Overlay scaling for a chip with many independent cuts

A fin cut removes a chosen segment of a fin. In the model used here, a cut works if its edge lands close enough to its target, and an array works if all its cuts do. The seven problems below derive how the placement tolerance must grow with the number of cuts, and then apply the result to a test array.

Conventions

d: signed placement error of one cut along the one axis that matters, measured from its target
s: standard deviation of d for a single cut
T: symmetric tolerance, T > 0; a cut fails if |d| > T
p: probability that a single cut fails
N: number of cuts in the array
Y: yield, the probability that no cut in the array fails
F: upper limit set on the expected number of failed cuts per array, 0 < F < N
ln: natural logarithm
erf(x) = (2/√π) ∫₀ˣ exp(−t²) dt, and erfc(x) = 1 − erf(x)

The error d is Gaussian with mean zero, except in Problem 6 and in part (e) of Problem 7, where the mean is m. Placement is the one failure mechanism in the model.

PROBLEM 1. One cut

Find the probability p that a single cut fails.

Solution

The probability density of the error is

g(d) = exp(−d²/(2s²)) / (s√(2π)).

The cut works if d lies between −T and T. Substitute t = d/(√2 s), so that dd = √2 s dt, and use the symmetry of the integrand:

P(|d| ≤ T) = (2/√π) ∫₀^(T/(√2 s)) exp(−t²) dt = erf(T/(√2 s)).

The failure probability is the complement:

p = erfc(T/(√2 s)).

It depends on T and s through the ratio T/s alone. Doubling both leaves p unchanged.

PROBLEM 2. From one cut to N cuts

(a) Find the expected number of failed cuts.
(b) Find the yield for independent cuts, and bound it from both sides in terms of Np.
(c) Find the yield if all cuts share one and the same error d. Which of the results in (a) and (b) survive?

Solution

(a) Give each cut a counter that is 1 if the cut fails and 0 if it works. The mean of each counter is p. The number of failures is the sum of the counters, and the mean of a sum is the sum of the means:

expected failures = Np = N erfc(T/(√2 s)).

This step did not use independence.

(b) For independent cuts the probabilities of success multiply:

Y = (1 − p)^N = [erf(T/(√2 s))]^N.

For a lower bound, note that the probability of at least one failure is at most the sum of the single failure probabilities. Hence 1 − Y ≤ Np. For an upper bound, use 1 − p ≤ exp(−p) and raise both sides to the power N. Together:

1 − Np ≤ Y ≤ exp(−Np).

The lower bound turns a limit on expected failures into a guaranteed yield: if Np ≤ F, then Y ≥ 1 − F. The upper bound shows that an array with Np much larger than 1 has a yield that is exponentially small in Np.

(c) If every cut has the same d, either all cuts work or all fail. The yield is then 1 − p, whatever N is. The expected number of failures is still Np, because with probability p all N cuts fail together. The lower bound Y ≥ 1 − Np survives too, since the sum of probabilities bounds the probability of at least one failure for any dependence. The product formula and the upper bound in (b) need independence.

PROBLEM 3. A simple bound on the tail

The condition Np ≤ F contains erfc, which has no elementary inverse. Show that

erfc(x) ≤ exp(−x²) for x ≥ 0,

with equality at x = 0 and strict inequality for x > 0.

Solution

Write the tail as an integral from x to infinity and shift the variable by t = x + u:

erfc(x) = (2/√π) ∫₀^∞ exp(−(x + u)²) du
= exp(−x²) · (2/√π) ∫₀^∞ exp(−u² − 2xu) du.

For x ≥ 0 and u ≥ 0 the factor exp(−2xu) is at most 1. The remaining integral is therefore at most ∫₀^∞ exp(−u²) du = √π/2, which cancels the prefactor 2/√π. This gives the bound.

At x = 0 the factor exp(−2xu) equals 1 for all u, so equality holds. For x > 0 it is smaller than 1 for every u > 0, so the inequality is strict.

PROBLEM 4. The sufficient tolerance

(a) Find an explicit tolerance that guarantees Np ≤ F.
(b) Turn it into a limit on s for a fixed tolerance.
(c) The number of cuts grows from N to kN, with k > 1, at fixed s and F. How does the tolerance from (a) change?

Solution

(a) Set x = T/(√2 s). By Problem 3,

Np = N erfc(x) ≤ N exp(−x²) = N exp(−T²/(2s²)).

It is enough to make the right-hand side at most F. Taking logarithms gives T²/(2s²) ≥ ln(N/F), so that

T ≥ s √(2 ln(N/F)) guarantees Np ≤ F.

The smallest tolerance granted by this rule is

T_suf = s √(2 ln(N/F)).

The premise F < N makes the logarithm positive. By Problem 2 the same tolerance guarantees Y ≥ 1 − F.

The rule is sufficient and not necessary. At T = T_suf the bound on erfc is strict, so the expected number of failures lies strictly below F. Since erfc is continuous, a slightly smaller T still meets the limit.

(b) Solve for s:

s ≤ T / √(2 ln(N/F)).

(c) Square T_suf and replace N by kN:

T_suf(kN)² = T_suf(N)² + 2s² ln k.

Each multiplication of N by k adds the same amount to the square of the tolerance. The tolerance itself grows as the square root of a logarithm.

PROBLEM 5. How close is the sufficient tolerance to the required one?

Let T_req be the smallest tolerance that meets Np ≤ F. It solves N erfc(T_req/(√2 s)) = F.

(a) Show that T_req/T_suf tends to 1 as N/F tends to infinity.
(b) Compare the two tolerances for an assumed limit F = 0.01 and three array sizes.

Solution

(a) The function erfc falls continuously and strictly from 1 at x = 0 towards 0, so T_req exists and is unique. Set x = T_req/(√2 s). As N/F grows without limit, x does too.

Return to the integral in Problem 3,

J = ∫₀^∞ exp(−u² − 2xu) du.

Since 1 − u² ≤ exp(−u²) ≤ 1, it lies between two elementary integrals:

1/(2x) − 1/(4x³) ≤ J ≤ 1/(2x).

Multiplying by (2/√π) exp(−x²) gives, for x > 0,

[exp(−x²)/(x√π)] · (1 − 1/(2x²)) ≤ erfc(x) ≤ exp(−x²)/(x√π).

Now take the negative logarithm. For large x,

ln(N/F) = −ln erfc(x) = x² + ln(x√π) + r,

where r lies between 0 and −ln(1 − 1/(2x²)) and so tends to 0. Dividing by x² shows that ln(N/F)/x² tends to 1. But

T_req/T_suf = √2 s x / (s √(2 ln(N/F))) = x/√(ln(N/F)),

and this tends to 1. The sufficient rule therefore has the correct leading growth with N.

(b) The required ratio T_req/s is found by solving the equation for erfc numerically; the sufficient ratio is √(2 ln(N/F)).

N = 100: T_req/s = 3.89, T_suf/s = 4.29, T_req/T_suf = 0.906
N = 10000: T_req/s = 4.89, T_suf/s = 5.26, T_req/T_suf = 0.931
N = 1000000: T_req/s = 5.73, T_suf/s = 6.07, T_req/T_suf = 0.944

The last ratio in each line rises with N over these three sizes, in the direction of the limit found in (a).

The plot below shows both tolerance ratios, T_suf/s and T_req/s, against the number of cuts N at fixed F = 0.01. Both rise slowly on the logarithmic axis of N, and the sufficient tolerance stays slightly above the required one, with a gap that narrows as N grows.

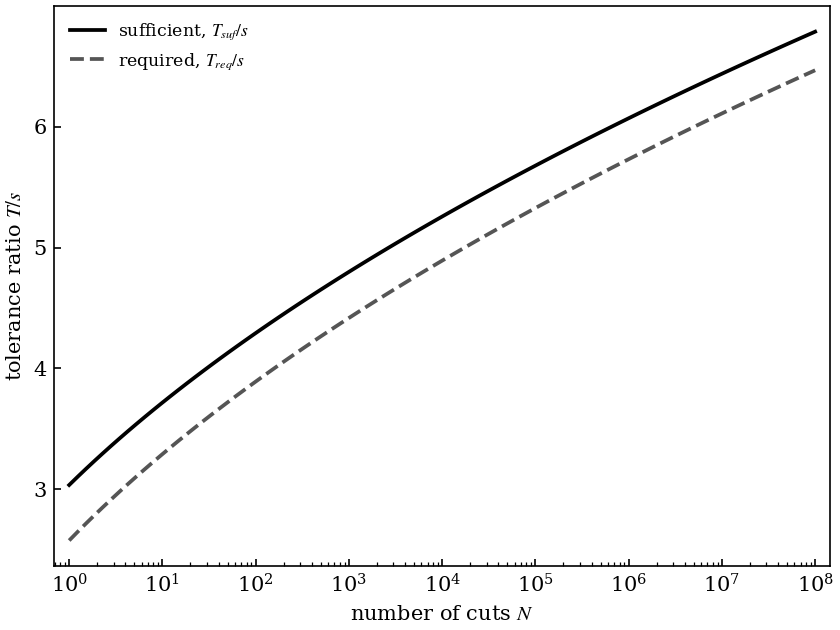

PROBLEM 6. A shift common to all cuts

The cut layer is displaced as a whole by a fixed amount m, with |m| < T. Each cut then has a Gaussian error with mean m and standard deviation s. Find a sufficient tolerance.

Solution

The two edges of the tolerance window are no longer equivalent. The upper edge is a distance T − m from the mean, and the lower edge a distance T + m. Each one-sided Gaussian tail contributes half an erfc:

p = ½ erfc((T − m)/(√2 s)) + ½ erfc((T + m)/(√2 s)).

Both distances are at least T − |m|, and erfc decreases with its argument. Replacing both distances by T − |m| can therefore not lower the sum:

p ≤ erfc((T − |m|)/(√2 s)).

This is the result of Problem 1 with T replaced by T − |m|. The argument of Problem 4 carries over, and the sufficient condition becomes

T ≥ |m| + s √(2 ln(N/F)).

The shift is subtracted from the tolerance before the random part is budgeted. For m = 0 the earlier rule returns.

PROBLEM 7. The test array

A test array has N = 10000 fin cuts with a tolerance T = 4 nm. The limit on expected failures is the assumed F = 0.01 per array, as in Problem 5. The errors of different cuts are independent unless stated otherwise.

(a) A first plan sets s = T/3. Find the expected failures and the yield. Compare the yield with that of cuts which all share one error.
(b) Find the limit on s from the sufficient rule, and check the expected failures and the yield there.
(c) Find the largest s that meets the limit on expected failures, without using the bound on erfc.
(d) The array grows to 1000000 cuts with the same T and F. Find the new limit on s from the sufficient rule.
(e) The whole cut layer is shifted by an assumed m = 1 nm. Find the limit on s for the original array.

Solution

(a) The plan means s = 1.33 nm and p = erfc(3/√2) = 0.00270. The expected number of failures is

Np = 27.0.

For independent cuts the yield is Y = (1 − p)^N = 1.82 × 10⁻¹². If all cuts shared one error, the yield would be 1 − p = 0.9973 at the same expected number of failures. A plan that nearly always works for one cut fails for the array of independent cuts.

(b) The rule of Problem 4 gives

√(2 ln(N/F)) = 5.26,
s ≤ 4 nm / 5.26 = 0.761 nm.

At this limit the expected number of failures is N erfc(T/(√2 s)) = 0.00147, which is below F. The yield is 0.9985, above the guaranteed value 1 − F = 0.99.

(c) Problem 5 gives the required ratio T/s = 4.89 for this N and F. The largest admissible standard deviation is

s = 4 nm / 4.89 = 0.818 nm.

This is 7.5 % above the limit in (b). That difference is the price of the explicit formula for this array.

(d) With N larger by a factor of 100, the rule gives √(2 ln(N/F)) = 6.07 and

s ≤ 0.659 nm.

The limit on s falls to 0.866 of its value in (b), although the number of cuts has grown a hundredfold. This is the square root of a logarithm at work.

(e) By Problem 6 the tolerance left for the random part is T − |m| = 3 nm. Hence

s ≤ 3 nm / 5.26 = 0.571 nm.

The two-tail formula of Problem 6 then gives 7.34 × 10⁻⁴ expected failures, again below F. For the unshifted test array, the sufficient placement budget is s ≤ 0.761 nm; with the shift it is s ≤ 0.571 nm.